# Time lag of a contact diffusion barrier

Dear colleague,

When copper diffuses through an initially clean barrier from a constant source into a perfect sink, the dose delivered to the silicon approaches a straight line in time. That line meets the time axis at $L^2/(6D)$, where $L$ is the barrier thickness and $D$ the diffusion coefficient. The derivation below also gives the error made when the line is drawn through two readings at finite times.

## Premises and conventions

Let $x$ run from the copper face of the barrier, $x=0$, to its silicon face, $x=L$. Let $C(x,t)$ be the number of copper atoms per unit volume of barrier. The premises are:

1. Transport is one-dimensional, and $D>0$ is independent of position, time and concentration. There is no drift, trapping or reaction inside the barrier.
2. The source is constant: $C(0,t)=C_0$ for $t>0$. Here $C_0$ is the concentration just inside the barrier, not the atomic density of the copper line.
3. The silicon face is a perfect sink: $C(L,t)=0$ for $t>0$.
4. The barrier is initially clean, in the sense that $\int_0^L C(x,t)^2\,dx\to0$ as $t\to0^+$. This form assigns no value to the corner $x=0$, $t=0$, where the source value $C_0$ meets the initial value zero.

The flux, counted positive towards the silicon, is $J=-D\,\partial C/\partial x$. Conservation of copper then gives

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2},\qquad 0<x<L,\quad t>0. \tag{1}$$

The transmitted dose is the number of atoms per unit area that have left through the silicon face:

$$Q(t)=\lim_{\varepsilon\to0^+}\int_\varepsilon^t J(L,t')\,dt'.$$

The time lag $t_{\rm lag}$ is the time at which the long-time straight line of $Q(t)$, extended backwards, crosses $Q=0$.

## Step 1: a balance for the dose

Multiply (1) by $x/L$ and integrate over the barrier. Two integrations by parts give

$$\frac{d}{dt}\int_0^L\frac{x}{L}\,C\,dx
= D\left[\frac{x}{L}\frac{\partial C}{\partial x}\right]_0^L-\frac{D}{L}\Big[C\Big]_0^L
=-J(L,t)+\frac{DC_0}{L}.$$

The weight $x/L$ vanishes at the copper face, so the flux entering there drops out. The weight equals one at the silicon face, so the flux leaving there is kept in full.

Now integrate from $\varepsilon$ to $t$ and let $\varepsilon\to0^+$. By the Cauchy–Schwarz inequality and premise 4, the weighted integral of $C$ at time $\varepsilon$ tends to zero. Hence the limit defining $Q$ exists, and

$$Q(t)=\frac{DC_0}{L}\,t-\int_0^L\frac{x}{L}\,C(x,t)\,dx. \tag{2}$$

It remains to find the profile $C(x,t)$ and its long-time limit.

## Step 2: the concentration profile

The steady solution of (1) with the two boundary values is $C_s(x)=C_0(1-x/L)$. Write $C=C_s-u$. Then $u$ obeys (1), vanishes at both faces and tends to $C_s$ in mean square as $t\to0^+$.

The functions $\sin(n\pi x/L)$ vanish at both faces. Under (1), each decays with the rate $n^2/\tau$, where

$$\tau=\frac{L^2}{\pi^2D}.$$

The sine coefficients of $C_s$ are

$$b_n=\frac{2}{L}\int_0^L C_0\left(1-\frac{x}{L}\right)\sin\frac{n\pi x}{L}\,dx=\frac{2C_0}{n\pi}.$$

Therefore

$$C(x,t)=C_0\left(1-\frac{x}{L}\right)-\sum_{n=1}^{\infty}\frac{2C_0}{n\pi}\sin\frac{n\pi x}{L}\;e^{-n^2t/\tau}. \tag{3}$$

For $t\ge t_0>0$ the exponentials make this series and its term-by-term derivatives converge uniformly, so (3) satisfies (1) and the boundary conditions. For the initial condition, Parseval's theorem gives

$$\int_0^L C^2\,dx=\frac{L}{2}\sum_{n=1}^\infty b_n^2\left(1-e^{-n^2t/\tau}\right)^2 .$$

Each term tends to zero as $t\to0^+$ and is bounded by $b_n^2$, whose sum is finite. The whole sum therefore tends to zero, as premise 4 requires.

The solution is unique among those smooth up to both faces for $t>0$. The difference $v$ of two such solutions vanishes at both faces, so

$$\frac{d}{dt}\int_0^L v^2\,dx=-2D\int_0^L\left(\frac{\partial v}{\partial x}\right)^2dx\le0.$$

Since $\int_0^L v^2\,dx$ is non-negative, does not increase and starts from the limit zero, $v=0$.

## Step 3: the dose and its time lag

Insert (3) into (2). The two integrals needed are

$$\int_0^L\frac{x}{L}\,C_0\left(1-\frac{x}{L}\right)dx=C_0L\left(\frac12-\frac13\right)=\frac{C_0L}{6}$$

and

$$\int_0^L\frac{x}{L}\sin\frac{n\pi x}{L}\,dx=\frac{(-1)^{n+1}L}{n\pi}.$$

With $J_\infty=DC_0/L$ for the steady flux, and $C_0L/6=J_\infty L^2/(6D)$, the result is

$$Q(t)=J_\infty\left(t-\frac{L^2}{6D}\right)+E(t),\qquad
E(t)=\frac{2C_0L}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}\,e^{-n^2t/\tau}. \tag{4}$$

At $t=0$ the sum is $\pi^2/12$, so $E(0)=C_0L/6$ and $Q(0)=0$, as it must be.

The terms of $E$ alternate in sign and decrease in magnitude, and the first is positive. Hence

$$0<E(t)<\frac{2C_0L}{\pi^2}\,e^{-t/\tau},\qquad t>0. \tag{5}$$

The excess $E$ tends to zero, and the dose approaches its straight line from above:

$$\boxed{Q(t)\to\frac{DC_0}{L}\left(t-t_{\rm lag}\right),\qquad t_{\rm lag}=\frac{L^2}{6D}}$$

The arrow means that the difference of the two sides tends to zero as $t\to\infty$.

At $t=t_{\rm lag}$ the straight line is at zero, while the dose equals $E(t_{\rm lag})>0$. The time lag is thus an intercept, not the moment at which the first copper arrives.

## What the line tells you

The slope and the intercept together determine both unknowns:

$$D=\frac{L^2}{6\,t_{\rm lag}},\qquad C_0=\frac{6J_\infty t_{\rm lag}}{L}.$$

Doubling $L$ at fixed $D$ and $C_0$ halves the slope and multiplies the lag by four.

The result belongs to the dose counted on the silicon side. The dose that has entered from the copper is $Q_{\rm in}(t)=Q(t)+\int_0^L C\,dx$. At long times the barrier holds $C_0L/2$ atoms per unit area, so

$$Q_{\rm in}(t)\to J_\infty t-\frac{C_0L}{6}+\frac{C_0L}{2}=J_\infty\left(t+\frac{L^2}{3D}\right).$$

A record of copper lost from the source therefore extrapolates to a negative time, $-L^2/(3D)$.

## A line through two finite times

Suppose that you measure $Q_1=Q(t_1)$ and $Q_2=Q(t_2)$, with $t_{\rm lag}\le t_1<t_2$ and $Q_2>Q_1$. The straight line through the two readings has slope $m$ and intercept $t_*$:

$$m=\frac{Q_2-Q_1}{t_2-t_1},\qquad t_*=t_1-\frac{Q_1}{m}.$$

Write $E_1=E(t_1)$ and $E_2=E(t_2)$. From (4), $Q_1=J_\infty(t_1-t_{\rm lag})+E_1$ and $m=J_\infty-(E_1-E_2)/(t_2-t_1)$. The height of the measured line at $t_{\rm lag}$ is $m(t_{\rm lag}-t_*)$, and it is also $Q_1-m(t_1-t_{\rm lag})$. Inserting $Q_1$ and $m$ in the second form cancels the terms in $J_\infty$ and leaves

$$t_{\rm lag}-t_*=\frac{1}{m}\left[E_1+(E_1-E_2)\,\frac{t_1-t_{\rm lag}}{t_2-t_1}\right]. \tag{6}$$

To find the sign, differentiate $E$ for $t>0$:

$$\frac{dE}{dt}=-2J_\infty\sum_{n=1}^\infty(-1)^{n+1}e^{-n^2t/\tau}<0.$$

The sum is positive because it alternates, decreases in magnitude and starts with a positive term. Hence $E_1>E_2>0$, the bracket in (6) is positive, and $t_*<t_{\rm lag}$. If $t_*>0$, the apparent coefficient $D_*=L^2/(6t_*)$ is larger than $D$.

## Numerical illustration: Ta-Si-N between copper and silicon

Take a model amorphous Ta-Si-N layer of thickness 10 nm that satisfies the four premises. At one fixed anneal temperature, let copper in it have the assumed diffusion coefficient 10⁻¹⁶ cm²/s and the assumed source concentration 10¹⁹ cm⁻³. The results below belong to this model.

The dose $Q(t)$ is already positive where its long-time straight line crosses zero, at $t_{\rm lag}$, and it then approaches that line from above. Both are plotted against the anneal time, with $L=$ 10 nm, $D=$ 10⁻¹⁶ cm²/s and $C_0=$ 10¹⁹ cm⁻³ held fixed.

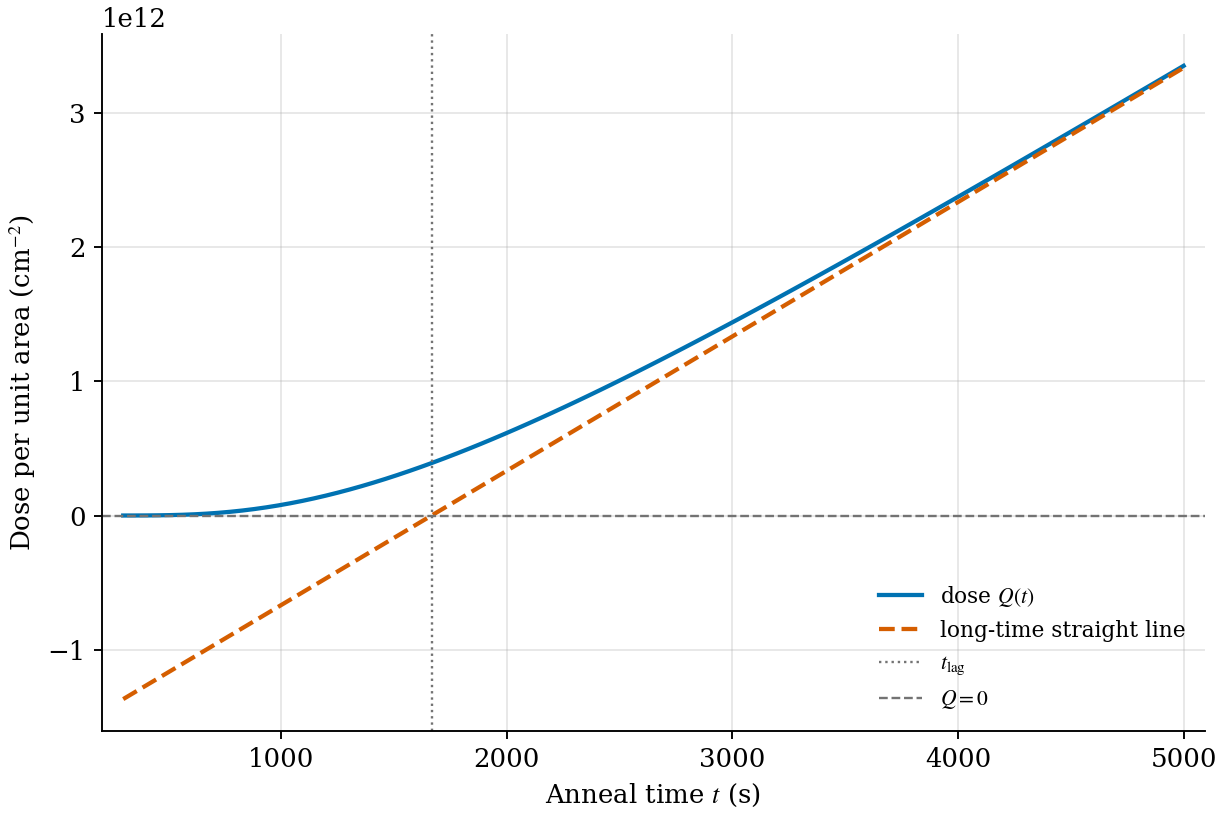

The time lag is $t_{\rm lag}=$ 1670 s, and the steady flux is $J_\infty=$ 1.00 × 10⁹ cm⁻² s⁻¹. Equation (4), with the first 20 terms of its series, gives these doses:

| Anneal time (s) | Straight line (cm⁻²) | Excess $E$ (cm⁻²) | Dose $Q$ (cm⁻²) |
|---|---|---|---|
| 3600 | 1.933 × 10¹² | 5.80 × 10¹⁰ | 1.991 × 10¹² |
| 7200 | 5.533 × 10¹² | 1.66 × 10⁹ | 5.535 × 10¹² |
| 10800 | 9.133 × 10¹² | 4.76 × 10⁷ | 9.133 × 10¹² |

The line through the first two doses meets the time axis at 1577 s. Its apparent diffusion coefficient is 1.06 × 10⁻¹⁶ cm²/s, which exceeds the model's input by 5.7 percent.

The line through the last two doses meets the axis at 1663 s, and the excess in $D_*$ falls to 0.25 percent. For this layer, replacing the earliest reading by the latest one brings the intercept closer to $L^2/(6D)$.